# Direct ion flux on a vertical trench sidewall

Let a trench have vertical walls at $x=0$ and $x=w$, let it extend without end along $y$, and let $z$ count depth downward from the plane of its opening. The direct ion flux on either wall, divided by the flux on an open horizontal floor, is

$$
R(z)=\frac{\Gamma_w(z)}{\Gamma_0}=\frac12\sqrt{\frac{kT_i}{\pi eV}}\left[1-\exp\!\left(-\frac{eV}{kT_i}\,\frac{w^2}{z^2}\right)\right].
$$

The comments below take this line apart phrase by phrase, derive it twice, and apply it to BCl$_2^+$ ions between aluminium lines.

## Comments on the wording

**"Direct".** An ion counts at its first contact with a wall. Whether it then sticks, reacts or rebounds does not change $\Gamma_w$. The wall material therefore does not enter $R$, and aluminium stands here for the place where the flux is counted.

**"Flux".** Both fluxes are numbers of ions per unit time and per unit area of the surface they strike. For $\Gamma_w$ that area is vertical, for $\Gamma_0$ it is horizontal.

**"$eV$".** Here $V$ is the potential drop across the sheath and $e$ the charge of the ion. The ion enters the sheath with no vertical energy and crosses it without collisions, so at the opening

$$
\tfrac12 M v_0^2=eV,\qquad v_0=\sqrt{2eV/M},
$$

where $M$ is the ion mass. All ions have this one vertical speed. The sheath field is vertical, so it leaves the transverse velocity as it was.

**"Gaussian transverse velocities".** Among the ions present in a unit volume at the opening, the component $v_x$ has the normalised distribution

$$
f(v_x)=\sqrt{\frac{M}{2\pi kT_i}}\;\exp\!\left(-\frac{Mv_x^2}{2kT_i}\right).
$$

This is a distribution by density. A distribution by downward flux would carry an extra weight $v_z$, but $v_z=v_0$ is the same for all ions and cancels on normalising. The two distributions of $v_x$ thus coincide, and no choice between them is left open.

**"Transverse" has two components.** The component $v_y$ carries an ion along the trench. The incoming beam and the trench are both uniform along $y$, so as many ions drift into a given slice as drift out of it. Integrating over $v_y$ gives a factor of one, and the problem lies in the $xz$ plane.

**"Open-field floor flux".** If $n$ is the ion density at the opening, then $\Gamma_0=nv_0$. This is the flux on a horizontal surface with no walls near it. It is not the flux at the bottom of the trench, which the second derivation supplies separately.

**One variable instead of two velocities.** Each path is a straight line with slope $u=v_x/v_0$, the sideways distance covered per unit depth. Put

$$
s=\sqrt{\frac{kT_i}{eV}} .
$$

Since $Mv_x^2/(2kT_i)=Mv_0^2u^2/(2kT_i)=u^2/s^2$, the distribution of slopes is

$$
g(u)=v_0f(v_0u)=\frac{1}{s\sqrt\pi}\,e^{-u^2/s^2},\qquad \int_{-\infty}^{\infty}g\,du=1 .
$$

The standard deviation of $u$ is $s/\sqrt2$, not $s$. In this notation the claim reads

$$
R(z)=\frac{s}{2\sqrt\pi}\left(1-e^{-w^2/(s^2z^2)}\right).
$$

## First derivation: trace the ions back from the wall

**Which ions arrive.** Take a point at depth $z$ on the wall $x=w$. Ions strike it with $u>0$. Followed backward along its straight path, such an ion crossed the opening plane at

$$
x_0=w-uz .
$$

It entered the trench if $0<x_0<w$, that is, if

$$
0<u<\frac wz .
$$

**Why the limit is an upper one.** A larger slope puts the starting point farther from the struck wall. For $u>w/z$ the starting point lies beyond the opposite edge, and the ion is blocked. Ions with small slopes are not blocked: they entered close to the wall on which they land.

**Why no other part of the wall interferes.** The strip $0<x<w$ is convex. A straight segment that joins a point of the opening to a point on the wall stays inside the strip until its end. The condition on $x_0$ is therefore sufficient as well as necessary.

**The weight $u$.** Ions of density $n\,g(u)\,du$ move toward the wall with normal speed $v_x=uv_0$. They deliver the flux $n\,uv_0\,g(u)\,du=\Gamma_0\,u\,g(u)\,du$. The factor $u$ is the ratio of the horizontal to the vertical component of the same particle flux. Without it one would obtain the fraction of ions that have suitable slopes, which is a different quantity.

**The integral.** Liouville's theorem for free flight carries the phase-space density unchanged from the opening to the wall, so the density in the preceding step is that of the opening. Summing over the allowed slopes gives

$$
R(z)=\int_0^{w/z}u\,g(u)\,du=\frac{1}{s\sqrt\pi}\int_0^{w/z}u\,e^{-u^2/s^2}du .
$$

With $t=u^2/s^2$ one has $u\,du=\tfrac12s^2dt$, and hence

$$
R(z)=\frac{s}{2\sqrt\pi}\int_0^{w^2/(s^2z^2)}e^{-t}dt
=\frac{s}{2\sqrt\pi}\left(1-e^{-w^2/(s^2z^2)}\right).
$$

Replacing $s$ by $\sqrt{kT_i/(eV)}$ gives the stated result. The mass has dropped out, because $v_x$ and $v_0$ both scale as $M^{-1/2}$.

## Second derivation: count the ions that are still in flight

**The idea.** Ions that have not yet touched a wall form a downward current. This current decreases with depth, and what it loses has landed on the walls. The wall flux then follows from fluxes through horizontal planes, with no integral over velocities at the wall.

**Flux through a plane at depth $z$.** An ion passing through the point $(x,z)$ with slope $u$ crossed the opening at $x-uz$. It is still in its first flight if $0<x-uz<w$, again because the strip is convex. The vertical flux of such ions is

$$
\Gamma_z(x,z)=\Gamma_0\int_{(x-w)/z}^{x/z}g(u)\,du
=\frac{\Gamma_0}{2}\left[\operatorname{erf}\frac{x}{sz}+\operatorname{erf}\frac{w-x}{sz}\right].
$$

A floor at depth $z$ would receive this direct flux.

**Current per unit trench length.** Integrate over the width. The two error functions contribute equally, as the substitution $x\to w-x$ shows, so

$$
J(z)=\int_0^w\Gamma_z\,dx=\Gamma_0\int_0^w\operatorname{erf}\frac{x}{sz}\,dx .
$$

Integration by parts, with $a=sz$, gives

$$
\int_0^w\operatorname{erf}\frac xa\,dx
=w\operatorname{erf}\frac wa-\frac{2}{a\sqrt\pi}\int_0^w x\,e^{-x^2/a^2}dx ,
$$

and therefore

$$
J(z)=\Gamma_0\left[w\operatorname{erf}\frac{w}{sz}-\frac{sz}{\sqrt\pi}\left(1-e^{-w^2/(s^2z^2)}\right)\right].
$$

**The balance.** Consider the slab between $z$ and $z+dz$. In a steady state, with no gain or loss of ions in the gas, the drop in current equals the number landing on the two wall strips of height $dz$:

$$
J(z)-J(z+dz)=2\,\Gamma_w(z)\,dz .
$$

The walls receive equal fluxes because $g$ is even and the opening is uniformly illuminated. Hence $\Gamma_w=-\tfrac12\,dJ/dz$.

**The derivative, with the terms that cancel.** Write $\mathcal E=e^{-w^2/a^2}$. Then

$$
\frac{d}{da}\left[w\operatorname{erf}\frac wa\right]=-\frac{2w^2}{\sqrt\pi\,a^2}\,\mathcal E ,
$$

$$
\frac{d}{da}\left[-\frac{a}{\sqrt\pi}(1-\mathcal E)\right]
=-\frac{1-\mathcal E}{\sqrt\pi}+\frac{2w^2}{\sqrt\pi\,a^2}\,\mathcal E .
$$

In the sum the terms in $w^2/a^2$ cancel. Since $da/dz=s$,

$$
\frac{dJ}{dz}=-\frac{s\,\Gamma_0}{\sqrt\pi}(1-\mathcal E),
\qquad
\frac{\Gamma_w}{\Gamma_0}=\frac{s}{2\sqrt\pi}\left(1-e^{-w^2/(s^2z^2)}\right).
$$

This is the same $R(z)$.

**Two origins of the factor 1/2.** In the first derivation it comes from $u\,du=\tfrac12s^2dt$. In the second it comes from sharing the lost current between two walls. Dividing the first result by two again, on the ground that half the ions move the other way, would be an error: the integral already runs over positive $u$ with $g$ normalised over both signs.

## Comments on the limits

**Near the opening.** As $z\to0$ the exponential vanishes and

$$
R\to\frac{s}{2\sqrt\pi}=\frac12\sqrt{\frac{kT_i}{\pi eV}} .
$$

The wall then receives all ions that move toward it. The limit is not zero, although a path starting at the opening has had no depth in which to drift. Ions that enter close to the edge need no more than a correspondingly short drift.

**Far below the opening.** For $z\gg w/s$, expanding the exponential to first order gives

$$
R\simeq\frac{w^2}{2\sqrt\pi\,s\,z^2}.
$$

Here a larger $s$ lowers the wall flux, whereas near the opening it raises it. More transverse motion sends more ions into the upper wall and leaves fewer for the lower wall.

Ions with a larger $kT_i$ give the higher wall flux near the opening but the lower one far below it, so the curves of $R$ against $z/w$ cross. They are drawn for assumed transverse energies $kT_i$ of 0.025, 0.1 and 0.4 eV, with the sheath drop held at $V=$ 150 V. With increasing $kT_i$ the level part of the curve rises and ends at a smaller depth.

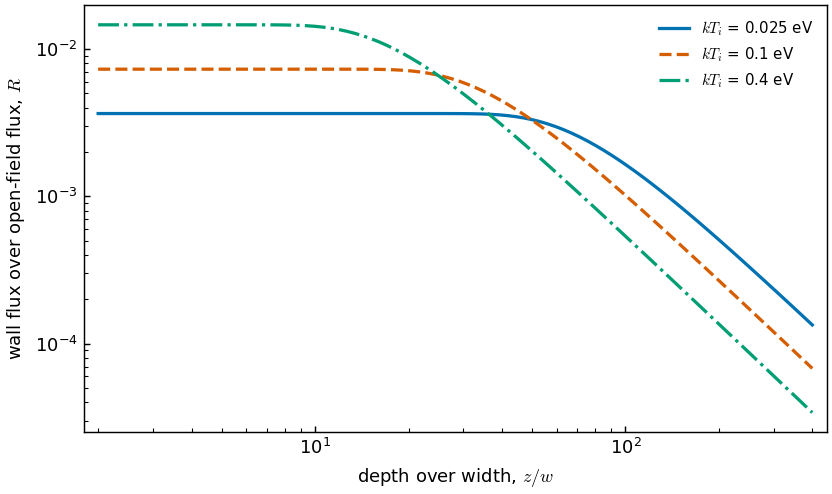

**Where the change occurs.** The exponent equals one at $z=w/s$. The flux has half its value at the opening when $e^{-w^2/(s^2z^2)}=\tfrac12$, so

$$
z_{1/2}=\frac{w}{s\sqrt{\ln2}} .
$$

**All entering ions are accounted for.** At the opening $J(0)=\Gamma_0w$. At great depth the same expansion gives $J\simeq\Gamma_0w^2/(\sqrt\pi\,sz)$, which tends to zero. The balance therefore yields

$$
2\int_0^\infty\Gamma_w\,dz=\Gamma_0w .
$$

In a trench without a floor, each ion that enters ends on a wall, apart from a set of slopes of zero weight at $u=0$.

## Comments on BCl$_2^+$ between aluminium lines

**The model.** BCl$_2^+$ ions of mass 81.71 amu fall through 150 V. The transverse thermal energy $kT_i$ is assumed to be 0.1 eV. The space between the model aluminium lines is 400 nm wide, and its depth, counted from the top of the mask, is 800 nm. Mask and metal form one vertical wall. The numbers below belong to this model.

**The size of the wall flux.** The slope parameter is $s=$ 0.0258, which corresponds to an angle of 1.48 degrees from the vertical. The vertical speed is 18.8 km/s. The one-sided thermal flux per unit density, $\sqrt{kT_i/(2\pi M)}$, is 137 m/s. Their ratio gives $R=$ 0.00728 at the opening, or 0.728 percent of the open-field flux.

**The depth dependence inside this space.** At the bottom the exponential in $R$ is 1.4 × 10⁻¹⁶³. The half-value depth is 18.6 µm, which exceeds the depth of the space by a factor of 23.3. In this model the direct flux is thus practically the same from top to bottom of the aluminium sidewall. The table extends the same beam to deeper trenches of the same form. Its last column is the fraction of entering ions that reach depth $z$ without touching a wall.

| $z/w$ | $R(z)$ | $J(z)/(\Gamma_0w)$ |
|---|---|---|
| 2 | 0.00728 | 0.971 |
| 20 | 0.00711 | 0.709 |
| 40 | 0.00443 | 0.475 |
| 80 | 0.00152 | 0.263 |

**A small flux on a tall wall.** At the bottom of the aluminium space the two walls together have intercepted 2.91 percent of the entering ions. This exceeds $R$ because it adds up the contributions of two walls over the full depth.

**The energy normal to the wall.** An ion striking the wall has the normal kinetic energy $\tfrac12Mv_x^2=eV\,u^2$. Its mean must be taken with the weight $u\,g(u)$ of the arriving flux. With $q=w^2/(s^2z^2)$,

$$
\left\langle\tfrac12Mv_x^2\right\rangle
=kT_i\,\frac{\int_0^q t\,e^{-t}dt}{\int_0^q e^{-t}dt}
=kT_i\left(1-\frac{q\,e^{-q}}{1-e^{-q}}\right).
$$

Near the opening this tends to $kT_i$, not to the value $\tfrac12kT_i$ found for ions in a volume, because faster ions reach the wall more often. At $z/w=$ 40 in the model it is 0.0397 eV, since the opposite edge has removed the larger slopes. The total kinetic energy in the $xz$ plane remains $eV(1+u^2)$: the ion arrives fast but at a grazing angle.

**More than one ion energy.** Suppose that a share $p_j$ of $\Gamma_0$ has fallen through $V_j$, with the same $kT_i$ for each group. The groups do not interact, so their wall fluxes add:

$$
R=\sum_jp_jR_j ,
$$

where $R_j$ is the result evaluated at $V_j$. Equal shares at 100 V and 200 V have the mean voltage 150 V, but near the opening they give $R=$ 0.00761 instead of 0.00728. The increase follows from the convexity of $V^{-1/2}$.

## What each derivation assumes

**Both derivations.** The incoming beam is steady and uniform over the opening. Its ions share one vertical speed, and their transverse velocities are Gaussian with zero mean. Inside the trench the paths are straight, so there are no collisions and no fields from charged walls. The walls are vertical and the trench has no ends.

**The first derivation.** It needs the phase-space density to be conserved along each path, and it needs the range of slopes visible from one wall point. It makes no use of the flux on the other wall. For a slope distribution $g$ that is not even, it still gives each wall separately: the integral of $|u|\,g(u)$ over the slopes directed at that wall, up to $|u|=w/z$.

**The second derivation.** It needs conservation of the number of ions in the gas, a current $J$ that can be differentiated, and mirror symmetry to divide the loss equally. For a $g$ that is not even, ions of slope $u$ reach depth $z$ from a part of the opening of width $w-z|u|$, as long as this is positive. Then

$$
J(z)=\Gamma_0\int_{-w/z}^{w/z}(w-z|u|)\,g(u)\,du,\qquad
-\frac{dJ}{dz}=\Gamma_0\int_{-w/z}^{w/z}|u|\,g(u)\,du .
$$

The limits contribute nothing to the derivative, because the integrand vanishes there. This balance of the total current fixes the sum of the two wall fluxes. Ions with $u>0$ land on $x=w$ and ions with $u<0$ on $x=0$, so the same balance applied to each sign of $u$ separately gives the flux on each wall.